Dear colleague,

I derive here the Green functions of a homogeneous superconductor from their equations of motion, close them into an equation for the gap, and evaluate that equation for a model superconductor.

## Premises

1. The electrons occupy one spin-degenerate band in a large volume $V$ at temperature $T$, with no magnetic field, current or impurities. Their energy, measured from the chemical potential, is $\xi_{\mathbf k}=\xi_{-\mathbf k}$.
2. A constant attraction of strength $g>0$ scatters pairs $(\mathbf k\uparrow,-\mathbf k\downarrow)$ within the shell $|\xi_{\mathbf k}|<\varepsilon_c$. A prime on a sum restricts it to this shell.
3. The density of states per spin and per volume has a constant value $N_0$ in the shell. The dimensionless coupling is $\lambda=N_0g$.
4. The attraction is treated in the mean-field approximation, specified below.

The grand-canonical Hamiltonian is then

$$K=\sum_{\mathbf k\sigma}\xi_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}-\frac gV B^\dagger B,\qquad B={\sum_{\mathbf k}}'c_{\mathbf k\uparrow}c_{-\mathbf k\downarrow}.$$

Premise 4 means that I write $B=\langle B\rangle+\delta B$, drop the product $\delta B^\dagger\delta B$, and take thermal averages with the resulting Hamiltonian. With the definition

$$\Delta=\frac gV\langle B\rangle, \tag{1}$$

the interaction becomes $-\Delta B^\dagger-\Delta^*B+V|\Delta|^2/g$. Multiplying every $c_{\mathbf k\sigma}$ by $e^{i\varphi/2}$ leaves $K$ unchanged and multiplies $\Delta$ by $e^{i\varphi}$, so I choose $\Delta$ real and non-negative.

Apart from the constant $V\Delta^2/g$, the Hamiltonian is now a sum of commuting blocks, one for each $\mathbf k$. Abbreviating $a=c_{\mathbf k\uparrow}$, $b=c_{-\mathbf k\downarrow}$ and $\xi=\xi_{\mathbf k}$, and reordering the fermion operators in the pairing terms, I obtain

$$K_{\mathbf k}=\xi\,(a^\dagger a+b^\dagger b)+\Delta\,(a^\dagger b^\dagger+ba). \tag{2}$$

Outside the shell the same form holds with $\Delta$ replaced by zero.

## The equations of motion

Let $s$ be imaginary time, in units of inverse energy. An operator of the block evolves as $O(s)=e^{sK_{\mathbf k}}Oe^{-sK_{\mathbf k}}$, so $\partial_sO=[K_{\mathbf k},O]$. The identity $[XY,Z]=X\{Y,Z\}-\{X,Z\}Y$ gives $[a^\dagger b^\dagger,a]=-b^\dagger$ and $[ba,b^\dagger]=-a$. Including the number operators,

$$\partial_sa=-\xi a-\Delta b^\dagger,\qquad \partial_sb^\dagger=\xi b^\dagger-\Delta a. \tag{3}$$

Because $a$ is coupled to $b^\dagger$, I need two Green functions, the normal one and the anomalous one:

$$G(\mathbf k,s)=-\langle\mathcal T\,a(s)a^\dagger(0)\rangle,\qquad F(\mathbf k,s)=\langle\mathcal T\,b^\dagger(s)a^\dagger(0)\rangle.$$

Here $\mathcal T$ puts the later time on the left, with a minus sign for each exchange of fermion operators. Please keep the opposite signs in these two definitions in mind, since they fix the sign of $F$ below.

At $s=0$ the function $G$ jumps by $-\{a,a^\dagger\}=-1$, whereas $F$ is continuous because $\{b^\dagger,a^\dagger\}=0$. Differentiating with (3) and including the jump gives

$$\partial_sG=-\delta(s)-\xi G+\Delta F,\qquad \partial_sF=\xi F+\Delta G. \tag{4}$$

The cyclic property of the thermal trace makes both functions change sign when a negative $s$ is advanced by $1/k_BT$. Their Fourier series therefore contain the odd Matsubara frequencies, which I express as energies:

$$G(\mathbf k,s)=k_BT\sum_{n=-\infty}^{\infty}e^{-i\omega_ns}\,G(\mathbf k,i\omega_n),\qquad \omega_n=(2n+1)\pi k_BT,$$

and likewise for $F$. In this representation $\partial_s$ becomes $-i\omega_n$ and $\delta(s)$ becomes 1. Equations (4) turn into the Gor'kov equations of the homogeneous system:

$$(i\omega_n-\xi)\,G+\Delta F=1,\qquad (i\omega_n+\xi)\,F+\Delta G=0. \tag{5}$$

## Their solution

The second equation gives $F=-\Delta G/(i\omega_n+\xi)$. Insert this in the first and multiply by $i\omega_n+\xi$. Since $(i\omega_n-\xi)(i\omega_n+\xi)=-\omega_n^2-\xi^2$, you find

$$G=-\frac{i\omega_n+\xi}{\omega_n^2+E^2},\qquad F=\frac{\Delta}{\omega_n^2+E^2},\qquad E=\sqrt{\xi^2+\Delta^2}. \tag{6}$$

To collect these in one matrix, define the Nambu column $\Psi=(a,b^\dagger)^{\mathsf T}$ and $\hat G=-\langle\mathcal T\,\Psi(s)\Psi^\dagger(0)\rangle$. With Pauli matrices $\tau_1$ and $\tau_3$, equations (3) read

$$\partial_s\Psi=-\hat H\Psi,\qquad \hat H=\xi\tau_3+\Delta\tau_1=\begin{pmatrix}\xi&\Delta\\ \Delta&-\xi\end{pmatrix}.$$

The jump of $\hat G$ is minus the unit matrix, so the steps that led to (5) give $(i\omega_n-\hat H)\hat G=1$. The two Pauli matrices anticommute and square to one. Hence $\hat H^2=E^2$ and $(i\omega_n-\hat H)(i\omega_n+\hat H)=-(\omega_n^2+E^2)$, which supplies the inverse:

$$\boxed{\hat G(\mathbf k,i\omega_n)=-\frac{i\omega_n+\xi\tau_3+\Delta\tau_1}{\omega_n^2+\xi^2+\Delta^2}} \tag{7}$$

Its first column is $(G,-F)^{\mathsf T}$, in agreement with (6).

The meaning of $\Delta$ follows from the partial fractions

$$G=\frac{u^2}{i\omega_n-E}+\frac{v^2}{i\omega_n+E},\qquad u^2=\frac12\left(1+\frac\xi E\right),\quad v^2=\frac12\left(1-\frac\xi E\right).$$

The poles lie at $\pm E$. Adding an electron to the shell or removing one thus creates or destroys an excitation of energy $E\ge\Delta$, with equality at $\xi=0$. The parameter $\Delta$ is the gap in the single-particle spectrum of the shell.

## Closing the equations

So far $\Delta$ is undetermined. At equal times $F(\mathbf k,0)=\langle b^\dagger a^\dagger\rangle$, and its sum over the shell is $\langle B^\dagger\rangle$. For real $\Delta$, definition (1) therefore requires

$$\Delta=\frac gV{\sum_{\mathbf k}}'\,k_BT\sum_nF(\mathbf k,i\omega_n)=\lambda\,k_BT\sum_n\int_{-\varepsilon_c}^{\varepsilon_c}\frac{\Delta\,d\xi}{\omega_n^2+\xi^2+\Delta^2}, \tag{8}$$

where the second step uses premise 3. The normal state, $\Delta=0$, solves (8) at every temperature. For $\Delta>0$, divide by $\Delta$, put $W_n=\sqrt{\omega_n^2+\Delta^2}$ and integrate over $\xi$:

$$\frac1\lambda=S(T,\Delta),\qquad S=k_BT\sum_{n=-\infty}^{\infty}\frac{2}{W_n}\arctan\frac{\varepsilon_c}{W_n}. \tag{9}$$

All terms are positive, so you may also sum first and integrate afterwards. The partial-fraction series of the hyperbolic tangent gives

$$k_BT\sum_n\frac1{\omega_n^2+E^2}=\frac{\tanh(E/2k_BT)}{2E},$$

and the same function takes the form

$$S(T,\Delta)=\int_0^{\varepsilon_c}\frac{\tanh(E/2k_BT)}{E}\,d\xi. \tag{10}$$

The integrand decreases with both $T$ and $\Delta$. Moreover, $S(T,0)$ diverges as $T\to0$ and vanishes as $T\to\infty$. There is consequently a unique temperature $T_c$ that satisfies the linearised equation

$$\frac1\lambda=S(T_c,0). \tag{11}$$

Above $T_c$ we have $S<1/\lambda$ for every $\Delta$, and (9) has no solution. Below $T_c$, the function $S$ starts above $1/\lambda$ and falls to zero as $\Delta$ grows, so (9) has one positive root.

This root has a lower grand potential $\Omega$ than the normal state. In the block (2), the two singly occupied states have energy $\xi$, while the empty and doubly occupied states mix to give $\xi\pm E$. The partition function of the block is thus $4e^{-\xi/k_BT}\cosh^2(E/2k_BT)$. Up to terms independent of $\Delta$,

$$\Omega=\frac{V\Delta^2}{g}-2k_BT{\sum_{\mathbf k}}'\ln\cosh\frac{E}{2k_BT},\qquad \frac{\partial\Omega}{\partial\Delta}=2VN_0\Delta\left(\frac1\lambda-S\right).$$

The derivative is negative between zero and the root and positive beyond it, so the root is the minimum.

## The weak-coupling form

I now add a fifth premise, $k_BT\ll\varepsilon_c$ and $\Delta\ll\varepsilon_c$. For each fixed $n$ the arctangent in (9) tends to $\pi/2$. Making this replacement in every term would leave a sum that diverges logarithmically, because $W_n$ grows as $|n|$. The replacement must therefore be accompanied by a frequency cutoff, and I claim that the right one is $\varepsilon_c$ itself. Define

$$\tilde S=\pi k_BT\sum_{|\omega_n|<\varepsilon_c}\frac1{W_n}.$$

Combining positive and negative frequencies, with $\theta$ the unit step function, gives

$$S-\tilde S=2\pi k_BT\sum_{n\ge0}\frac1{W_n}\left[\frac2\pi\arctan\frac{\varepsilon_c}{W_n}-\theta(\varepsilon_c-\omega_n)\right].$$

This is a Riemann sum in $x=\omega_n/\varepsilon_c$ with spacing $2\pi k_BT/\varepsilon_c$. For $x<1$, use $\arctan(1/y)=\pi/2-\arctan y$ with $y=W_n/\varepsilon_c$. The function being summed is then bounded in magnitude by $2/\pi$ for $x<1$ and by $2/(\pi x^2)$ for $x>1$. By dominated convergence, as $k_BT/\varepsilon_c$ and $\Delta/\varepsilon_c$ tend to zero,

$$S-\tilde S\to-\frac2\pi\int_0^1\frac{\arctan x}{x}\,dx+\frac2\pi\int_1^\infty\frac{\arctan(1/x)}{x}\,dx=0.$$

The last equality follows on substituting $x\to1/x$ in the second integral. In this limit the gap equation is

$$\boxed{1=N_0g\,\pi k_BT\sum_{|\omega_n|<\varepsilon_c}\frac1{\sqrt{\omega_n^2+\Delta^2}}} \tag{12}$$

Equations (7) and (9) rest on premises 1 to 4, and (12) rests on all five.

## Transition temperature and gap

Set $\Delta=0$ and let $M$ be the number of positive frequencies below the cutoff. In terms of the digamma function $\psi$,

$$\tilde S(T,0)=\sum_{n=0}^{M-1}\frac1{n+\frac12}=\psi\left(M+\tfrac12\right)-\psi\left(\tfrac12\right). \tag{13}$$

For large $M$ we have $M\simeq\varepsilon_c/2\pi k_BT$ and $\psi(M+\frac12)\simeq\ln M$. Also $\psi(\frac12)=-\gamma-\ln4$, where $\gamma$ is Euler's constant. Hence $\tilde S(T,0)\simeq\ln(2e^\gamma\varepsilon_c/\pi k_BT)$, and at the transition

$$\frac1\lambda=\ln\frac{2e^\gamma\varepsilon_c}{\pi k_BT_c},\qquad k_BT_c=\frac{2e^\gamma}{\pi}\,\varepsilon_c\,e^{-1/\lambda}. \tag{14}$$

At $T=0$ the hyperbolic tangent in (10) equals one, and the integral is $\operatorname{arsinh}(\varepsilon_c/\Delta_0)$, with $\Delta_0$ the zero-temperature gap. Thus

$$\Delta_0=\frac{\varepsilon_c}{\sinh(1/\lambda)}\simeq2\varepsilon_c\,e^{-1/\lambda}. \tag{15}$$

Since $S$ decreases with temperature, $\Delta\le\Delta_0$. Equations (14) and (15) then show that the fifth premise holds throughout $T\le T_c$ when $e^{-1/\lambda}\ll1$. Their ratio in this limit is $\Delta_0/k_BT_c=\pi e^{-\gamma}$, which equals 1.764.

You can eliminate the coupling and the cutoff at intermediate temperatures too. Subtract $\tilde S(T,\Delta)=1/\lambda$ from $\tilde S(T,0)$ and use (14):

$$\ln\frac{T_c}{T}=2\pi k_BT\sum_{n=0}^{\infty}\left(\frac1{\omega_n}-\frac1{\sqrt{\omega_n^2+\Delta^2}}\right). \tag{16}$$

I have extended the sum to infinity because its terms fall as $\Delta^2/2\omega_n^3$, so the added tail vanishes in the weak-coupling limit. Equation (16) makes $\Delta/k_BT_c$ a function of $T/T_c$ alone.

Near $T_c$ the gap is small compared with every $\omega_n$, and each term may be replaced by $\Delta^2/2\omega_n^3$. With $\sum_{n\ge0}(2n+1)^{-3}=7\zeta(3)/8$, where $\zeta$ is the Riemann zeta function, the result to first order in $1-T/T_c$ is

$$\Delta^2=\frac{8\pi^2}{7\zeta(3)}\,(k_BT_c)^2\left(1-\frac T{T_c}\right).$$

The gap therefore closes continuously, as a square root.

## Numerical illustration

I take a model superconductor that obeys premises 1 to 4, with an assumed transition temperature $T_c$ = 3.5 K and an assumed cutoff $\varepsilon_c/k_B$ = 100 K, so that $\varepsilon_c$ = 8.62 meV. All the following numbers belong to this model.

The linearised sum (11), evaluated through its integral form (10), is $S(T_c,0)$ = 3.478. It fixes the coupling at $N_0g$ = 0.2875. The logarithm in (14) reproduces this value to better than one part in a million.

The sharply truncated sum (13) contains $M$ = 5 positive frequencies at this cutoff. It gives $N_0g$ = 0.2798, which is lower by 2.7 percent. I keep the value from (11), since it does not require the fifth premise.

With that coupling, the first form of (15) gives $\Delta_0$ = 0.5325 meV. The weak-coupling expression $\pi e^{-\gamma}k_BT_c$ gives 0.5320 meV.

Suppose you now hold the model superconductor at $T$ = 2.5 K, where $T/T_c$ = 0.714. The root of (9) is $\Delta$ = 0.4340 meV, or 0.815 times $\Delta_0$. The cutoff-free equation (16) gives 0.4334 meV, lower by 0.12 percent.

I compare the root of (9) with the square-root law by plotting both against $T/T_c$, at fixed $N_0g$ = 0.2875 and $\varepsilon_c$ = 8.62 meV. You see the two curves merge as the gap closes at $T_c$, whereas on cooling the root levels off at $\Delta_0$ and the square-root law keeps rising. At the marked temperature, $T$ = 2.5 K, that law already overestimates the gap, giving 0.494 meV instead of 0.434 meV.

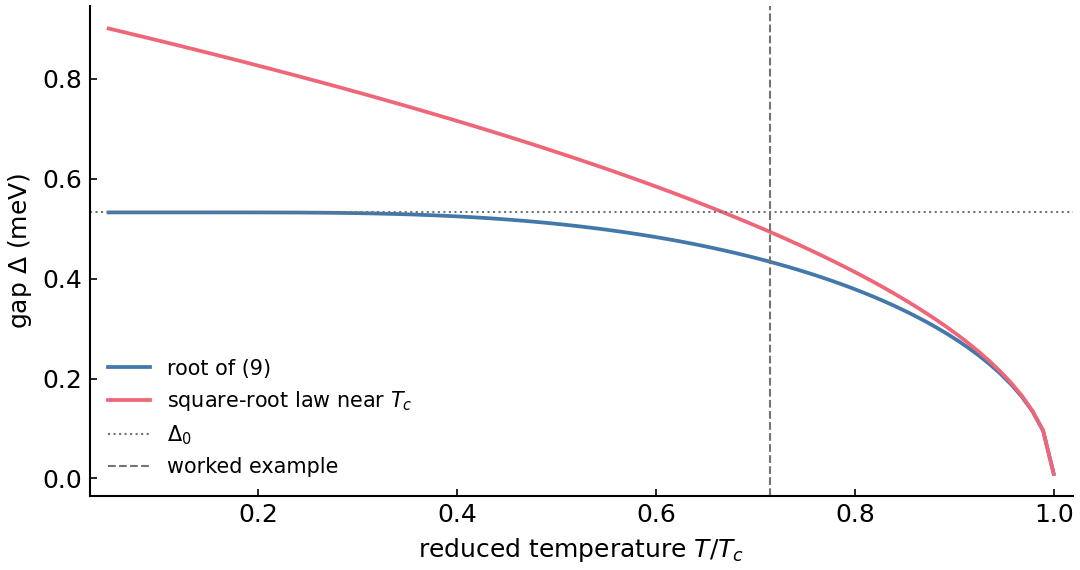

At this temperature the lowest positive Matsubara frequency is $\omega_0$ = 0.677 meV. Inserting it and the root of (9) into (6), you obtain on the Fermi surface, $\xi=0$, the Green functions $iG$ = 1.05 meV$^{-1}$ and $F$ = 0.671 meV$^{-1}$.